Appendix. Spin, statistics and the missing rotational levels of ¹⁶O₂

Conventions and premises

In Problems 1–5, ħ = c = 1 and the metric is (+,−,−,−). Four-vectors are written p = (E, k) and x = (t, r), so that px = Et − k·r. A particle has mass m > 0, spin j, energy E = √(m² + k²) and rest-frame spin component s = −j, …, j. Its state at momentum p is obtained from the rest state by the pure boost L(p).

The operators a(p,s) and b(p,s) annihilate two species of this mass and spin, which may coincide. They act on a Fock space of positive norm and obey

[a(p,s), a†(p′,s′)]∓ = [b(p,s), b†(p′,s′)]∓ = (2π)³ 2E δ³(k − k′) δ_ss′,   (1)

where [F, G]∓ = FG ∓ GF. Throughout, the upper sign means Bose statistics and the lower sign Fermi statistics. Brackets of two annihilators vanish, as do brackets between different species. The free field is

ψ(x) = Σ_s ∫ dΓ [κ a(p,s) u(p,s) e^(−ipx) + λ b†(p,s) v(p,s) e^(ipx)],   (2)

with dΓ = d³k/[(2π)³ 2E] and constants κ and λ that are not both zero.

Under a proper orthochronous Lorentz transformation Λ, the field is required to obey U(Λ)ψ(x)U(Λ)⁻¹ = D(Λ⁻¹)ψ(Λx), where U is unitary and D is the representation (A,B). This acts on the product of a spin-A and a spin-B space, with angular momentum matrices J_A and J_B. Rotations are generated by J = J_A + J_B. The boost L(p), of rapidity η along the unit vector n, is represented by the Hermitian matrix

D(η) = exp[−η n·(J_A − J_B)],   E = m cosh η,   k = m n sinh η.   (3)

Causality is the requirement that the bracket of ψ(x) with ψ†(y), taken with the sign chosen in (1), vanish for spacelike x − y.

Problem 1. The coefficient functions

Find u and v, the spins that the field can describe, and the sums of uu† and vv† over s.

Solution. Under Λ, a†(p,s) goes into Σ_s′ a†(Λp,s′) R_s′s, where R is the unitary spin-j matrix of the Wigner rotation L(Λp)⁻¹ΛL(p). The operator b† transforms in the same way, and a transforms with R*. Since dΓ is invariant, the transformation law of ψ requires

D(Λ)u(p,s) = Σ_s′ u(Λp,s′) R_s′s,
D(Λ)v(p,s) = Σ_s′ v(Λp,s′) R*_s′s.   (4)

For a boost from rest R = 1. Hence u(p,s) = D(η)u₀(s) and v(p,s) = D(η)v₀(s), where the subscript 0 marks the rest frame.

For a rotation at rest, (4) says that the u₀(s) form a spin-j multiplet of J. The Clebsch–Gordan series contains each of j = |A − B|, …, A + B once, so j is one of these values. By Schur's lemma, u₀(s) is the normalised Clebsch–Gordan vector up to a constant, which is absorbed in κ. Because A + B − j is an integer,

(−1)^(2(A+B)) = (−1)^(2j).   (5)

With Condon–Shortley phases, R*_s′s = (−1)^(s′−s) R_(−s′,−s). The second condition in (4) is therefore solved by v₀(s) = (−1)^(j+s) u₀(−s), up to a constant absorbed in λ. The phase drops out of vv†, and the two sums are equal:

Σ_s u u† = Σ_s v v† = D(η) Π D(η),   (6)

where Π projects onto spin j.

Problem 2. The parity of the spin sum

Show that (6) is the value on the mass shell of a matrix polynomial P(p) with

P(−p) = (−1)^(2(A+B)) P(p).   (7)

Solution. Realise spin A = n_A/2 by the symmetric states of n_A spin-½ slots, called left, and spin B = n_B/2 by the symmetric states of n_B further slots, called right. With σ the Pauli matrices, D(η) is a tensor product with the factor S = exp(−η n·σ/2) on each left slot and S⁻¹ on each right slot. Since (n·σ)² = 1,

S² = (E − k·σ)/m,   S⁻² = (E + k·σ)/m.   (8)

The projector Π is the product of the two symmetrisers and a polynomial in J². If X exchanges the slots α and β, then σ_α·σ_β = 2X − 1, so J² is a combination of exchanges and the identity. Thus Π is a linear combination of slot permutations T, with constant coefficients.

For one permutation write D T D = D (T D T⁻¹) T. The matrix T D T⁻¹ is D with its factors permuted, so in D (T D T⁻¹) each slot carries S², S⁻² or SS⁻¹ = 1. A permutation moves as many left slots to the right as right slots to the left, say w of each. Then 2w slots carry the unit matrix, and by (8) the term is a homogeneous polynomial in E and k of degree 2(A + B) − 2w.

The sum of these terms defines P(p) for any four-vector p. Every degree in it differs from 2(A + B) by an even number, which proves (7).

For (0,0) the construction gives P = 1, and for (½,0) it gives P = (E − k·σ)/m. For (½,½) with j = 1, the projector is Π = (1 + X)/2, and

P = ½ [(E − k·σ)⊗(E + k·σ)/m² + X].

For (½,½) with j = 0, X is replaced by −X.

Problem 3. The invariant function

Evaluate Δ₊(x) = ∫ dΓ e^(−ipx) for spacelike x.

Solution. The integral is Lorentz invariant, so choose the frame with t = 0 and |r| = ρ = √(−x²). With k now the magnitude of the momentum, the angular integration gives, in the sense of distributions,

Δ₊ = (4π²ρ)⁻¹ ∫₀^∞ dk k sin(kρ)/E = −(4π²ρ)⁻¹ (d/dρ) ∫₀^∞ dk cos(kρ)/E.

The last integral is the modified Bessel function K₀(mρ), and K₀′ = −K₁. Hence

Δ₊(x) = m K₁(mρ)/(4π²ρ).   (9)

This depends on x through x², so Δ₊(−x) = Δ₊(x) throughout the spacelike region.

Problem 4. The bracket at spacelike separation

Compute the matrix C(x) with elements [ψ_l(x), ψ†_l′(0)]∓, where l and l′ label the field components.

Solution. The definition of the bracket gives [b†, b]∓ = ∓[b, b†]∓. The cross terms contain two annihilators or two creators and vanish, whether or not the species coincide. Equations (1), (2) and (6) then give

C(x) = ∫ dΓ P(p) [|κ|² e^(−ipx) ∓ |λ|² e^(ipx)].

Let P(i∂) be the polynomial with E replaced by i∂/∂t and k by −i∇. Acting on e^(−ipx) it produces P(p). Acting on e^(ipx) it produces P(−p), which (7) converts to (−1)^(2(A+B)) P(p). Therefore

C(x) = P(i∂) [|κ|² Δ₊(x) ∓ (−1)^(2(A+B)) |λ|² Δ₊(−x)].

The functions Δ₊(x) and Δ₊(−x) agree on the spacelike region. That region is open, so their derivatives agree there too, and

C(x) = [|κ|² ∓ (−1)^(2(A+B)) |λ|²] P(i∂)Δ₊(x)   for x² < 0.   (10)

Problem 5. The connection between spin and statistics

Show that P(i∂)Δ₊ does not vanish identically at spacelike x, and find what causality demands.

Solution. At large argument, every K_ν(mρ) behaves as √(π/(2mρ)) e^(−mρ). To leading order in 1/ρ, each derivative i∂^μ of (9) therefore supplies the factor q^μ = i m x^μ/ρ. Along the ray x = (0, ρn),

P(i∂)Δ₊/Δ₊ → P(q) as ρ → ∞,   q = (0, i m n).

Both sides of the identity P(m cosh η, m n sinh η) = D(η)ΠD(η) are entire functions of η, so it holds for complex η. At η = iπ/2 it reads P(q) = D(iπ/2) Π D(iπ/2). This is not zero, because D is invertible and Π is not zero.

Causality thus requires the numerical factor in (10) to vanish. With (5), the condition is

|κ|² = ±(−1)^(2j) |λ|².

The two squared moduli are non-negative and not both zero, so the sign on the right is positive:

|κ| = |λ|,   ±(−1)^(2j) = 1.   (11)

Conversely, (11) makes (10) vanish at every spacelike x. For massive free fields in any representation (A,B), under the premises above, integer spin requires Bose statistics and half-integer spin requires Fermi statistics.

Equation (11) also excludes λ = 0, so the field creates b particles with the same strength as it annihilates a particles. Let a† create the amount Q₁ of a charge Q, and let the field carry a definite charge, [Q, ψ]₋ = −Q₁ψ. The second term of (2) then gives [Q, b†]₋ = −Q₁b†. The b particle is the antiparticle, of equal mass and spin and opposite charge. The two species can coincide if Q₁ = 0, and must differ otherwise.

As an example of the wrong sign, take (½,0) with commutators and |κ| = |λ| = 1. The numerical factor in (10) is 2. Using d[K₁(mρ)/ρ]/dρ = −mK₂(mρ)/ρ, one obtains at x = (0, ρn)

C = −i (σ·n) m K₂(mρ)/(2π²ρ),

which violates causality at every ρ > 0. With anticommutators the factor is 1 − 1 = 0.

The plot below shows the modulus of the eigenvalues of this wrong-sign bracket, in units of m², against mρ, together with C = 2Δ₊ for the (0,0) field with anticommutators, both at |κ| = |λ| = 1. Both fall off essentially exponentially beyond the Compton wavelength 1/m, and their ratio tends to 1, but neither reaches zero at any finite distance. With the statistics required by (11), both brackets vanish at every spacelike separation.

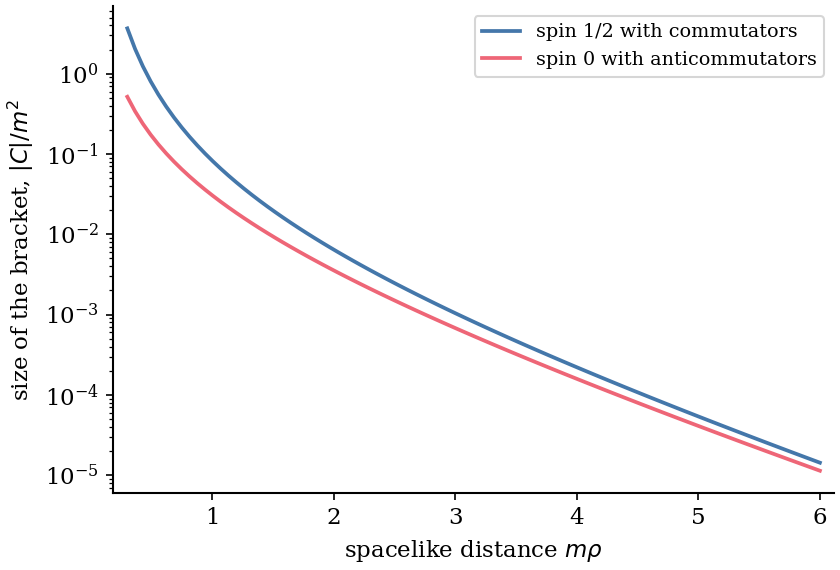

Problem 6. Exchange of the nuclei in ¹⁶O₂

Adopt the following model. Each nucleus is a particle to which (11) applies, and the binding Hamiltonian is symmetric in the two nuclei, so that it preserves their exchange symmetry. Eight protons and eight neutrons of spin ½, with integer orbital angular momenta, couple to an integer j; the model assumes j = 0. The electrons are assumed to fill closed shells and to place two electrons, with parallel spins, in a degenerate pair of π_g orbitals. The wavefunction is a Born–Oppenheimer product, and the electron spin is uncoupled from the molecular axis and the rotation. Which rotational quantum numbers N occur?

Solution. Creation operators commute for bosons and anticommute for fermions. By (11), the wavefunction of two identical nuclei is therefore multiplied by (−1)^(2j) when their positions and spins are exchanged.

Let e be the unit vector from one nucleus to the other, and measure the electron positions r₁ and r₂ from the midpoint. In Cartesian coordinates x, y, z with z along e, the π_g orbitals are xz g and yz g, where g depends on |r| and z². Parallel spins require the antisymmetric spatial function

φ ∝ (x₁y₂ − y₁x₂) z₁z₂ g₁g₂ = [e·(r₁×r₂)] (e·r₁)(e·r₂) g₁g₂.   (12)

This function is invariant under rotations about e, even under inversion of the electrons, and odd under reflection in a plane containing e. The model's electronic term is thus ³Σg⁻.

Exchange of the nuclei sends e to −e at fixed electron positions and spins. It acts on the factors of the wavefunction as follows.

• The function φ changes sign, since (12) contains three factors of e and g is unchanged.
• The real orbitals of a closed shell are mapped into each other by an orthogonal matrix. Its determinant enters once for each spin direction, giving +1.
• The electron spin function and the vibrational function are unchanged.
• The rotational function, a spherical harmonic Y_NM(e), is multiplied by (−1)^N.
• The nuclear spin function is multiplied by ε = +1 if it is symmetric and by ε = −1 if it is antisymmetric.

The product of these factors must satisfy

(−1)^(N+1) ε = (−1)^(2j).   (13)

Of the (2j + 1)² nuclear spin states, (j + 1)(2j + 1) are symmetric and j(2j + 1) are antisymmetric. For integer j, (13) pairs the symmetric states with odd N and the antisymmetric states with even N. At j = 0 these weights are 1 and 0. The levels N = 1, 3, 5, … exist, and the levels N = 0, 2, 4, … are missing.

Problem 7. The rotational spectrum

Treat the model molecule as a rigid rotor with atomic mass m_O = 16 amu and an assumed bond length r₀ = 0.12 nm, restoring ħ and c. Assume an anisotropic polarisability. Find the levels and the rotational Raman shifts, and show how the pattern of shifts identifies the statistics of the nuclei.

Solution. The moment of inertia is m_O r₀²/2, so

E_N = B_r N(N + 1),   B_r = ħ²/(m_O r₀²),

and the model has B_r/hc = 1.46 cm⁻¹. The anisotropic part of the polarisability depends on e through spherical harmonics of second rank. The triangle rule and parity then allow N to stay the same or to change by two, and the Stokes line N → N + 2 is shifted by

E_(N+2) − E_N = B_r (4N + 6).   (14)

The rotor formulas give the following values, with parentheses around those that (13) removes.

N | nuclear spin weight | E_N/hc (cm⁻¹) | Stokes shift (cm⁻¹)
0 | 0 | (0) | (8.8)
1 | 1 | 2.9 | 14.6
2 | 0 | (8.8) | (20.5)
3 | 1 | 17.6 | 26.3
4 | 0 | (29.3) | (32.2)
5 | 1 | 43.9 | 38.0

The lowest level is N = 1, with rotational energy 2B_r. The first Stokes line lies at 10B_r, and successive lines are 8B_r apart, a spacing of 11.7 cm⁻¹ in the model.

The ratio of the first shift to the spacing is independent of the mass and the bond length. Distinguishable nuclei would allow every N, with shifts 6B_r, 10B_r, 14B_r, … and a ratio of 3/2. Spinless nuclei obeying Fermi statistics would reverse the right side of (13) and keep the even N, with shifts 6B_r, 14B_r, 22B_r, … and a ratio of 3/4. The Bose statistics that causality demands of spin-0 nuclei keeps the odd N, so the model of ¹⁶O₂ has shifts 10B_r, 18B_r, 26B_r, … and a ratio of 5/4.